Retention time of a DRAM cell under a duty-cycled passing gate

A DRAM cell stores a high level on a capacitor behind an n-channel access transistor that is switched off. A neighbouring wordline, the passing gate, runs close to this transistor. Each time the passing wordline opens its own row, its field lowers the threshold of the victim transistor, and the stored charge leaks faster. The task is to find the retention time when the passing wordline is open for a fraction D of the time.

The result to be derived is

t_R = t_0 / [1 − D + D exp(qηV_PP/(nkT))],

where t_0 is the retention time with the passing wordline closed throughout.

1. Premises and conventions

Voltages are measured from ground, q is the positive elementary charge, k is the Boltzmann constant and T is the absolute temperature. The storage node has voltage V > 0 and constant capacitance C.

(a) During the interval considered, the victim row is neither accessed nor refreshed. Its wordline and its bitline both stay at 0 V. The bitline is then the source of the access transistor and the storage node is its drain, so that V_GS = 0 and V_DS = V.

(b) The passing wordline has two levels: 0 V when closed and V_PP > 0 when open. With the passing wordline closed, the victim threshold is V_T. With it open, the threshold is V_T − ηV_PP, where η > 0 is a dimensionless coupling coefficient. The threshold follows the passing wordline without delay.

(c) The subthreshold current of the access transistor is the sole leakage path. In both states the victim gate is below threshold, which for V_GS = 0 means ηV_PP < V_T. The current from the storage node to the bitline is

I = I_T exp[q(V_GS − V_th)/(nkT)] [1 − exp(−qV/(kT))],

where V_th is the threshold in the present state, n is the subthreshold slope factor and I_T is a constant current. The passing wordline changes V_th but leaves I_T, n and T unchanged.

(d) Switching the passing wordline does not make the storage-node voltage jump. The node voltage changes through leakage alone.

(e) The cell starts at V_i and fails when V has fallen to V_f, with 0 < V_f < V_i. The limit V_f is the same for every pattern on the passing wordline.

2. The leakage current in the two states

With the passing wordline closed, set V_GS = 0 and V_th = V_T in the current law. This gives

I_closed(V) = I_0 [1 − exp(−qV/(kT))], with I_0 = I_T exp[−qV_T/(nkT)].

With the passing wordline open, V_th = V_T − ηV_PP, and the first exponential becomes

exp[−q(V_T − ηV_PP)/(nkT)] = exp[−qV_T/(nkT)] · exp[qηV_PP/(nkT)].

The bracket containing V is unchanged. Therefore

I_open(V) = r I_closed(V), with r = exp[qηV_PP/(nkT)].

Since η and V_PP are positive, r > 1. The ratio r does not depend on V. This property carries the rest of the derivation, because it lets the effect of the passing wordline be separated from the slow change of the node voltage.

The slope factor n stands in the exponent because ηV_PP is a shift of the threshold, which is a gate voltage. In the current law, lowering the threshold by ηV_PP has the same effect as raising the victim gate by ηV_PP.

3. Separating time and voltage

Define a function g(t) that equals 1 while the passing wordline is closed and r while it is open. The leakage current at time t is then g(t) I_closed(V). Charge conservation on the storage node reads

C dV/dt = −g(t) I_closed(V).

For V > 0 the current I_closed is positive, so V falls steadily. Divide by I_closed(V) and integrate from the start, where V = V_i, to the failure time t_R, where V = V_f. Reversing the limits of the voltage integral absorbs the minus sign:

∫ from V_f to V_i of C dV / I_closed(V) = ∫ from 0 to t_R of g(t) dt.

The left side contains nothing that depends on the pattern of the passing wordline. Its value follows from the case in which that wordline stays closed. Then g = 1 throughout, the failure time is t_0 by definition, and the right side equals t_0. The left side is therefore t_0 for every pattern, and

∫ from 0 to t_R of g(t) dt = t_0.

The integral of g can be read as an effective leakage time. One second with the passing wordline closed counts as one second, and one second with it open counts as r seconds. The cell fails when the effective time reaches t_0.

4. The retention time

Let D be the fraction of the interval from 0 to t_R during which the passing wordline is open. The open time is D t_R and the closed time is (1 − D) t_R. The effective time is their weighted sum:

(1 − D) t_R + D t_R r = t_0.

Write m = 1 − D + D r for the mean of g. Solving for t_R gives

t_R = t_0 / m = t_0 / [1 − D + D exp(qηV_PP/(nkT))].

This step uses the total open time and not the order of the open and closed intervals. Two patterns with the same open fraction up to failure give the same retention time.

5. A periodic pattern that stops in mid-period

Now let D be specified as the duty of a periodic pattern: in each period P the passing wordline is open for a time DP and closed for (1 − D)P. If failure falls after a whole number of periods, the open fraction up to failure equals the duty, and the formula holds as it stands. Otherwise the last, incomplete period can shift the failure time. The shift can be bounded.

Let E(t) be the effective time accumulated up to t, minus m t. While the passing wordline is open, E rises at the rate

r − m = (1 − D)(r − 1).

While it is closed, E changes at the rate

1 − m = −D(r − 1).

During one open interval E therefore rises by

A = D(1 − D)(r − 1)P,

and during one closed interval it falls by the same amount. The function E is periodic, and its largest and smallest values differ by A. Since E(0) = 0 lies within this range, |E(t)| ≤ A at all times, whatever the point of the period at which the count begins.

At failure the accumulated effective time is t_0, so m t_R + E(t_R) = t_0. Hence

|t_R − t_0/m| ≤ A/m = (1 − D)P · D(r − 1)/[1 + D(r − 1)].

The last fraction is below 1. For 0 < D < 1 the failure time thus differs from t_0/m by less than one closed interval (1 − D)P. For D = 0 and D = 1 the bound is zero.

6. The closed-state retention time

The formula needs t_0, which can be measured as a separate quantity or calculated from the current law. For the calculation, introduce x = qV/(kT), with x_i and x_f belonging to V_i and V_f. Then dV = (kT/q) dx, and

t_0 = [C kT/(q I_0)] ∫ from x_f to x_i of dx / [1 − exp(−x)].

The derivative of ln(exp(x) − 1) is exp(x)/(exp(x) − 1), which equals 1/[1 − exp(−x)]. The integral is therefore elementary:

t_0 = [C kT/(q I_0)] ln{[exp(x_i) − 1]/[exp(x_f) − 1]}.

The duty-cycle formula itself does not depend on this particular voltage dependence. Section 3 needs a positive closed-state current and a ratio r that is the same at every node voltage between V_f and V_i.

7. Reading the result

Limits. For D = 0 the formula returns t_0. For D = 1 it returns t_0/r, the retention time with the passing wordline open throughout. Between these limits t_R falls as D grows, because m = 1 + D(r − 1) increases with D.

Allowed duty. Suppose the cell must hold its data for a time t_req between t_0/r and t_0. The condition t_0/m ≥ t_req means 1 + D(r − 1) ≤ t_0/t_req, so

D ≤ (t_0/t_req − 1)/(r − 1).

For a periodic pattern, this condition applies to the averaged time t_0/m, and the bound of section 5 gives the remaining uncertainty from an incomplete period.

Sensitivity to the coupling. Let s = qηV_PP/(nkT), so that r = exp(s). At fixed t_0 and D,

d ln(t_0/m)/ds = −D r/m.

The quantity w = D r/m is the share of the effective time that accumulates while the passing wordline is open. A small increase of the threshold shift ηV_PP by δ therefore lowers ln(t_0/m) by w qδ/(nkT), to first order in δ. The closer w is to 1, the more fully a change in coupling appears in the retention time.

Average the current, not the threshold. A tempting shortcut uses the mean threshold shift DηV_PP in the exponential. It would give the retention time t_0/r^D. The inequality between weighted arithmetic and geometric means, applied to the numbers 1 and r with weights 1 − D and D, states that

1 − D + D r ≥ r^D,

with strict inequality for r > 1 and 0 < D < 1. The shortcut therefore overestimates the retention time. The reason is visible in section 3: what accumulates is the current factor g, and the threshold enters it through an exponential.

8. Numerical illustration

Consider a model DRAM cell whose passing wordline is at 3.0 V when open and at 0 V when closed, with duty D = 0.7. The remaining parameters are assumed:

Temperature: T = 360 K
Slope factor: n = 1.4
Coupling coefficient: η = 0.03
Closed-state threshold: V_T = 0.7 V
Current constant: I_T = 10 nA
Storage capacitance: C = 10 fF
Initial node voltage: V_i = 1.1 V
Node voltage at failure: V_f = 0.7 V
Period of the passing-wordline pattern: P = 50 ns

Threshold shift. The open passing wordline lowers the victim threshold by ηV_PP = 90 mV. This is less than V_T, so the victim gate at 0 V remains below threshold in both states, as premise (c) requires.

Current ratio. The voltage nkT/q is 43.4 mV. The exponent is therefore 2.07, and the open-state current exceeds the closed-state current by the factor r = 7.94.

Closed-state retention. The current law gives I_0 = 1.00 × 10⁻¹⁵ A. With the logarithmic formula of section 6, the retention time with the passing wordline closed is t_0 = 4.00 s.

Duty-cycled retention. The mean of g is

m = 1 − D + D r = 5.86,

and the retention time becomes

t_R = t_0/m = 0.682 s.

By the bound of section 5, an incomplete last period can move the failure time by at most 12.4 ns from this value.

For comparison, a passing wordline open throughout would give t_0/r = 0.503 s. The mean-threshold shortcut would give 0.937 s, which is longer than the correct duty-cycled result. The share of effective time accumulated in the open state is w = 0.949. In this model cell, a further threshold reduction of 1 mV in the open state would therefore lower the retention time by about 2.18 percent, to first order and at fixed t_0.

How does the retention time depend on the duty, and where does the mean-threshold shortcut go wrong? The plot shows t_0/m and the shortcut t_0/r^D against D for the model cell, with V_PP = 3.0 V, η = 0.03, T = 360 K and the other parameters also held at the values above. The two curves meet at D = 0 and D = 1, but in between the correct retention time lies below the shortcut, and it falls most steeply at small D, so even a passing wordline that is seldom open costs much of the retention time.

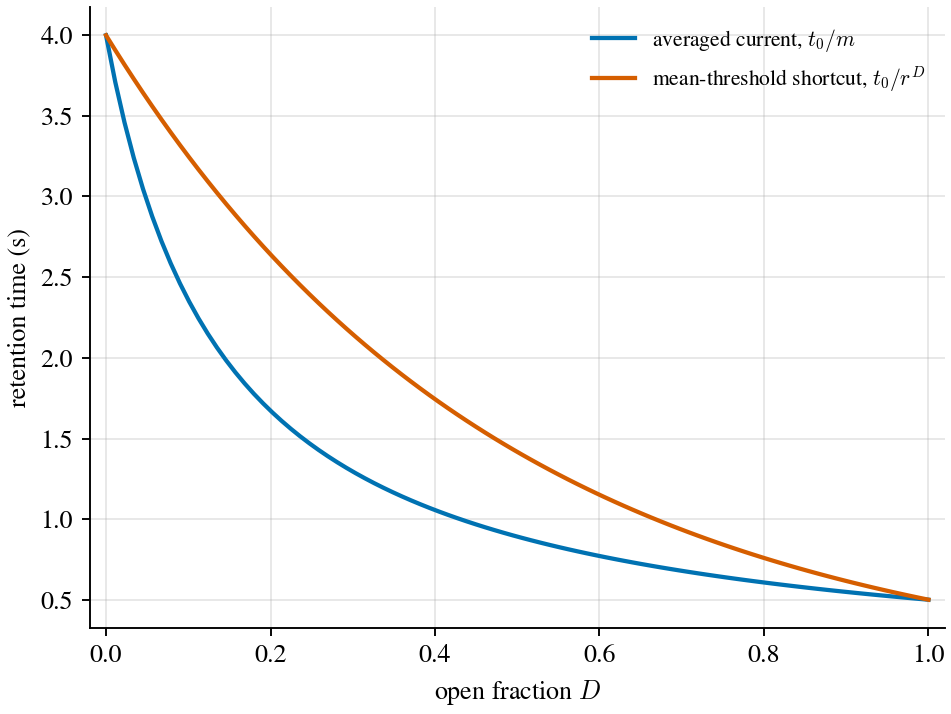

